# Appendix: Critical radius and barrier of a surface half-loop

A strained film can relax by a dislocation half-loop that starts at its free surface and expands on an inclined glide plane. The line energy opposes the expansion and the film stress drives it. Their balance fixes a critical radius $R^*$ and an energy barrier $E^*$. Both are derived here for a film whose stress is raised locally by a factor $q$.

## 1. Premises and conventions

1. The film is an isotropic linear elastic solid with shear modulus $\mu$ and Poisson ratio $\nu$. It has a (001) surface and is strained equally along the two in-plane cube axes. The strain has magnitude $\varepsilon$.
2. The half-loop is a semicircle of radius $R$ on a (111) plane, with its diameter in the surface. Its Burgers vector has length $b$ and lies in the glide plane along $[0\,1\,\bar 1]$.
3. A line element at angle $\beta$ to the Burgers vector has the energy per length of a straight dislocation of that character,
$$
w(\beta)=\frac{\mu b^2}{4\pi}\left(\cos^2\beta+\frac{\sin^2\beta}{1-\nu}\right)\ln\frac{\alpha_0R}{b}.
$$
The constant $\alpha_0$ represents the core, the curvature of the loop and the free surface.
4. The loop may create or remove a surface step along its diameter. The step energy per length is $s$, positive for creation and negative for removal.
5. Over the half-disc swept by the loop, every component of the stress is $q$ times that of the uniform film. The surface is treated as flat, so a trough enters through $q$ alone.
6. Energies are counted from the film without a loop. The logarithmic energy is used where it is positive.

Stress and strain are written as magnitudes. The sign of the Burgers vector is the one for which expansion of the loop releases elastic energy.

## 2. The driving stress

Let $\varepsilon_{xx}=\varepsilon_{yy}=\varepsilon$, and let $\lambda=2\mu\nu/(1-2\nu)$ be the Lamé constant. The free surface requires $\sigma_{zz}=0$:
$$
\lambda(2\varepsilon+\varepsilon_{zz})+2\mu\varepsilon_{zz}=0
\quad\Longrightarrow\quad
\varepsilon_{zz}=-\frac{2\nu}{1-\nu}\,\varepsilon .
$$
The in-plane stress is therefore
$$
\sigma=\lambda(2\varepsilon+\varepsilon_{zz})+2\mu\varepsilon
=\frac{4\mu\nu}{1-\nu}\varepsilon+2\mu\varepsilon
=\frac{2\mu(1+\nu)}{1-\nu}\,\varepsilon .
$$

The unit normal of the glide plane is $\mathbf n=(1,1,1)/\sqrt3$, and the unit slip vector is $\mathbf s_b=(0,1,-1)/\sqrt2$. The stress tensor has the diagonal entries $(\sigma,\sigma,0)$ and no others, so the resolved shear stress of the uniform film is
$$
\mathbf n\cdot\boldsymbol\sigma\,\mathbf s_b
=\sigma\,(n_xs_{b,x}+n_ys_{b,y})=\frac{\sigma}{\sqrt6}.
$$
With the local factor $q$ it becomes
$$
\tau=\frac{q\sigma}{\sqrt6}
=\frac{2q\mu(1+\nu)}{\sqrt6\,(1-\nu)}\,\varepsilon. \tag{1}
$$

By the Peach–Koehler formula, the glide force per length on the line is $\tau b$. When the radius grows by $dR$, the arc of length $\pi R$ advances by $dR$ everywhere. The work done by the stress up to radius $R$ is
$$
\int_0^R \tau b\,\pi R'\,dR'=\frac{\pi}{2}\tau bR^2. \tag{2}
$$
This is $\tau b$ times the area of the half-disc.

## 3. The line energy

Let $\theta$ run from $0$ to $\pi$ along the semicircle, and let $\theta_0$ fix the direction of the Burgers vector in the glide plane. Then $\beta=\theta-\theta_0$. Over an interval of length $\pi$, both $\cos^2\beta$ and $\sin^2\beta$ integrate to $\pi/2$, whatever $\theta_0$ is. Hence
$$
\int_0^\pi w(\theta-\theta_0)\,R\,d\theta
=\frac{\mu b^2}{4\pi}\,\frac{\pi}{2}\left(1+\frac1{1-\nu}\right)R\ln\frac{\alpha_0R}{b}
=KR\ln\frac{\alpha_0R}{b},
$$
with
$$
K=\frac{\mu b^2(2-\nu)}{8(1-\nu)}. \tag{3}
$$

The surface step adds $2sR$. Since $2sR=KR\ln e^{2s/K}$, this term changes the constant inside the logarithm and leaves the form of the energy unchanged:
$$
KR\ln\frac{\alpha_0R}{b}+2sR=KR\ln\frac{\alpha R}{b},
\qquad \alpha=\alpha_0e^{2s/K}.
$$

Subtracting the work (2) gives the energy of the half-loop,
$$
E(R)=KR\ln\frac{\alpha R}{b}-\frac{\pi}{2}\tau bR^2. \tag{4}
$$
By premise 6, it is used for $R>b/\alpha$.

## 4. The critical radius

Introduce the scaled radius and the scaled stress
$$
x=\frac{\alpha R}{b},\qquad g=\frac{\pi\tau b^2}{\alpha K}.
$$
Equation (4) becomes
$$
E=\frac{Kb}{\alpha}\left(x\ln x-\frac{g}{2}x^2\right),
\qquad
\frac{dE}{dx}=\frac{Kb}{\alpha}\,(\ln x+1-gx). \tag{5}
$$

The existence of a maximum follows from the function $f(x)=\ln x+1-gx$ on $x>1$.

- For $0<g<1$, $f(1)=1-g$ is positive, and $f$ tends to $-\infty$ at large $x$. Since $f''=-1/x^2<0$, the function is concave. It therefore has exactly one zero $x^*>1$, and it changes there from positive to negative. The energy has one maximum.
- For $g\ge1$, $f(1)\le0$ and $f'(x)=1/x-g<0$ for $x>1$. The energy then falls throughout the range, and it has no maximum.

In the first case, the zero of $f$ gives the condition for the critical radius:
$$
K\left[\ln\frac{\alpha R^*}{b}+1\right]=\pi\tau bR^*. \tag{6}
$$
A smaller loop lowers its energy by shrinking, and a larger one by expanding.

The condition takes a convenient form in terms of $L=\ln(\alpha R^*/b)$, which is positive:
$$
R^*=\frac b\alpha e^L,\qquad g=(L+1)e^{-L}. \tag{7}
$$
Because $dg/dL=-Le^{-L}<0$, the scaled stress falls steadily from $1$ to $0$ as $L$ rises from $0$ to infinity. Each $g$ between $0$ and $1$ thus belongs to one $L$, and a higher stress means a smaller $L$.

Multiplying the second relation in (7) by $-1/e$ gives $-(L+1)e^{-(L+1)}=-g/e$. As $-(L+1)<-1$, the solution lies on the lower real branch $W_{-1}$ of the Lambert function:
$$
L=-1-W_{-1}(-g/e).
$$

The curvature confirms the maximum. From (4), $E''=K/R-\pi\tau b$, and (6) gives $\pi\tau b=K(L+1)/R^*$. Therefore
$$
E''(R^*)=-\frac{KL}{R^*}<0 .
$$

## 5. The barrier

At the critical radius, (6) turns the work term into
$$
\frac{\pi}{2}\tau bR^{*2}=\frac{R^*}{2}\,\pi\tau bR^*=\frac{KR^*}{2}(L+1).
$$
Inserting this in (4) gives
$$
E^*=KR^*L-\frac{KR^*}{2}(L+1),
$$
and hence
$$
\boxed{E^*=\frac{KR^*}{2}\left[\ln\frac{\alpha R^*}{b}-1\right]} \tag{8}
$$

The barrier is positive for $L>1$. Since $g$ decreases with $L$ and equals $2/e$ at $L=1$, this condition is the same as
$$
g<\frac2e .
$$
For $2/e\le g<1$ the curve $E(R)$ still has a maximum, but its height is zero or negative relative to the loop-free film. The following section takes $g<2/e$.

## 6. Dependence on strain and local stress

Eliminating $R^*$ from (8) with $R^*=K(L+1)/(\pi\tau b)$ yields
$$
E^*=\frac{K^2}{2\pi\tau b}\,(L^2-1). \tag{9}
$$
The prefactor varies as $1/\tau$. By (1), it also varies as $1/\varepsilon$ when $q$ and the elastic constants are fixed. The remaining factor depends on stress through the logarithm $L$.

At small scaled stress this logarithm has a simple limit. Equation (7) gives
$$
\ln\frac1g=L-\ln(L+1).
$$
As $g\to0$, $L\to\infty$ and $L/\ln(1/g)\to1$. Hence
$$
E^*\sim\frac{K^2}{2\pi\tau b}\left(\ln\frac{\alpha K}{\pi\tau b^2}\right)^2
\qquad(g\to0).
$$
The barrier follows $1/\varepsilon$ apart from this squared logarithm.

At finite stress the logarithm makes the fall steeper. With $K$, $b$ and $\alpha$ fixed, $\tau$ is proportional to $(L+1)e^{-L}$, $R^*$ to $e^L$, and $E^*$ to $(L-1)e^L$. Their logarithmic derivatives are
$$
\frac{d\ln\tau}{dL}=-\frac{L}{L+1},\qquad
\frac{d\ln R^*}{dL}=1,\qquad
\frac{d\ln E^*}{dL}=\frac{L}{L-1}.
$$
Division gives the local exponents
$$
\frac{d\ln R^*}{d\ln\tau}=-\frac{L+1}{L},\qquad
\frac{d\ln E^*}{d\ln\tau}=-\frac{L+1}{L-1}. \tag{10}
$$
Both are below $-1$. Doubling the stress therefore reduces the critical radius and the barrier to less than half, provided that $g<2/e$ still holds at the doubled stress.

Strain and local stress concentration act together. Inserting (1) and (3) in the definition of $g$ cancels $\mu$ and $b$:
$$
g=\frac{16\pi(1+\nu)}{\sqrt6\,\alpha(2-\nu)}\,q\varepsilon. \tag{11}
$$
Within these premises, a film with its stress doubled locally has the same critical radius and barrier as a uniform film with twice the strain.

## 7. Numerical illustration: a SiGe-type film with a surface trough

Consider a model film of the type Si$_{1-x_{\rm Ge}}$Ge$_{x_{\rm Ge}}$ with $x_{\rm Ge}=$ 0.25 and thickness 50 nm. A surface trough multiplies the local stress by $q=$ 2. The strain is modelled as $\varepsilon=x_{\rm Ge}f$ with an assumed coefficient $f=$ 0.04, which gives $\varepsilon=$ 0.0100.

The other model parameters are also assumed: $\mu=$ 60 GPa, $\nu=$ 0.25, $b=$ 0.4 nm and $\alpha=$ 2. The results below belong to this model film.

Equation (3) gives $K=$ 17.5 eV/nm. The in-plane stress away from the trough is 2 GPa. Solving (7) for $L$ and inserting it in (8) and (10) gives the following values.

| Quantity | Uniform film, $q=1$ | At the trough, $q=2$ |
|---|---|---|
| Resolved shear stress $\tau$ (GPa) | 0.816 | 1.63 |
| Scaled stress $g$ | 0.0733 | 0.147 |
| Logarithm $L$ | 4.28 | 3.40 |
| Critical radius $R^*$ (nm) | 14.4 | 6.01 |
| Barrier $E^*$ (eV) | 412 | 126 |
| Local exponent $d\ln E^*/d\ln\tau$ | −1.61 | −1.83 |

Both scaled stresses lie below $2/e$, so both barriers are positive. Doubling the stress multiplies the critical radius by 0.417 and the barrier by 0.306. A plain $1/\tau$ law would give a factor of one half for each. The mean exponent of the barrier over the doubling, $\ln(E_2^*/E_1^*)/\ln2$, is −1.71, which lies between the two local exponents. Subscripts 1 and 2 denote the two columns.

The doubled stress must extend far enough for this barrier to control the whole expansion. Let it fill a half-ball of assumed radius $w=$ 20 nm around the centre of the loop, with the uniform film stress outside. This radius exceeds both critical radii. Between $R_2^*$ and $w$, the energy falls under the doubled stress. Beyond $w$, the entire arc lies in the uniform stress $\tau_1$, and
$$
\frac{dE}{dR}=K\left[\ln\frac{\alpha R}{b}+1\right]-\pi\tau_1bR<0,
$$
because $R>w>R_1^*$. No second maximum appears while the loop remains within the film. A half-disc of radius $R$ reaches the depth $R\sqrt{2/3}$, since the normal of its plane makes an angle with the surface normal whose cosine is $1/\sqrt3$. For $R=w$ this depth is 16.3 nm, less than the film thickness.

The barrier can be compared with thermal activation during 100 s at 900 K. Assume $N=$ 10¹⁰ independent trough sites, each with an attempt frequency $\nu_0=$ 10¹³ s$^{-1}$ and the rate $\nu_0e^{-E^*/k_{\rm B}T}$. The expected number of nucleation events in the time $t$ is
$$
N\nu_0t\,e^{-E^*/k_{\rm B}T}.
$$
It equals one at the barrier
$$
E_T=k_{\rm B}T\ln(N\nu_0t),
$$
which is 4.46 eV here. The barrier at the trough is 28.2 times this energy, so the expected number of events is below one. In this model, doubling the local stress lowers the barrier from 412 eV to 126 eV, but does not make half-loop nucleation thermally accessible under the stated conditions.

Compared with a plain $1/\tau$ law through the uniform-film value, the barrier $E^*$ falls more steeply as the local stress factor $q$ rises, and it reaches the thermal limit $E_T$ only well above the trough value $q=2$. Both are plotted against $q$ at fixed $\varepsilon=$ 0.0100, $\mu=$ 60 GPa, $\nu=$ 0.25, $b=$ 0.4 nm and $\alpha=$ 2, and the horizontal line marks $E_T$ for 100 s at 900 K with the values of $N$ and $\nu_0$ assumed above.

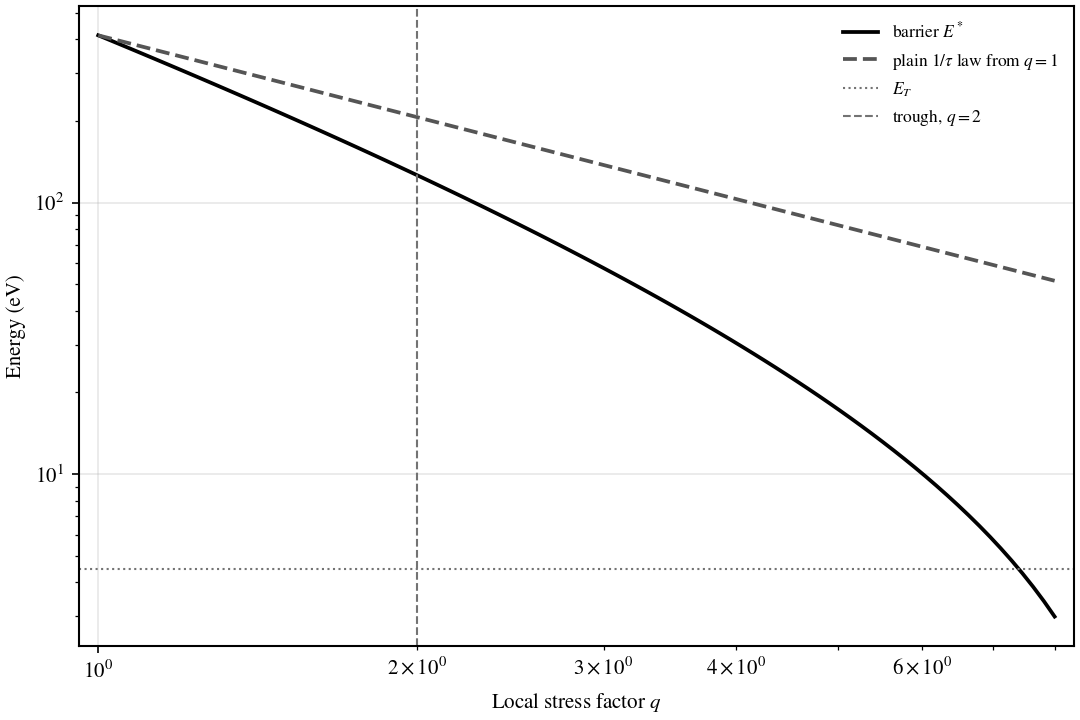

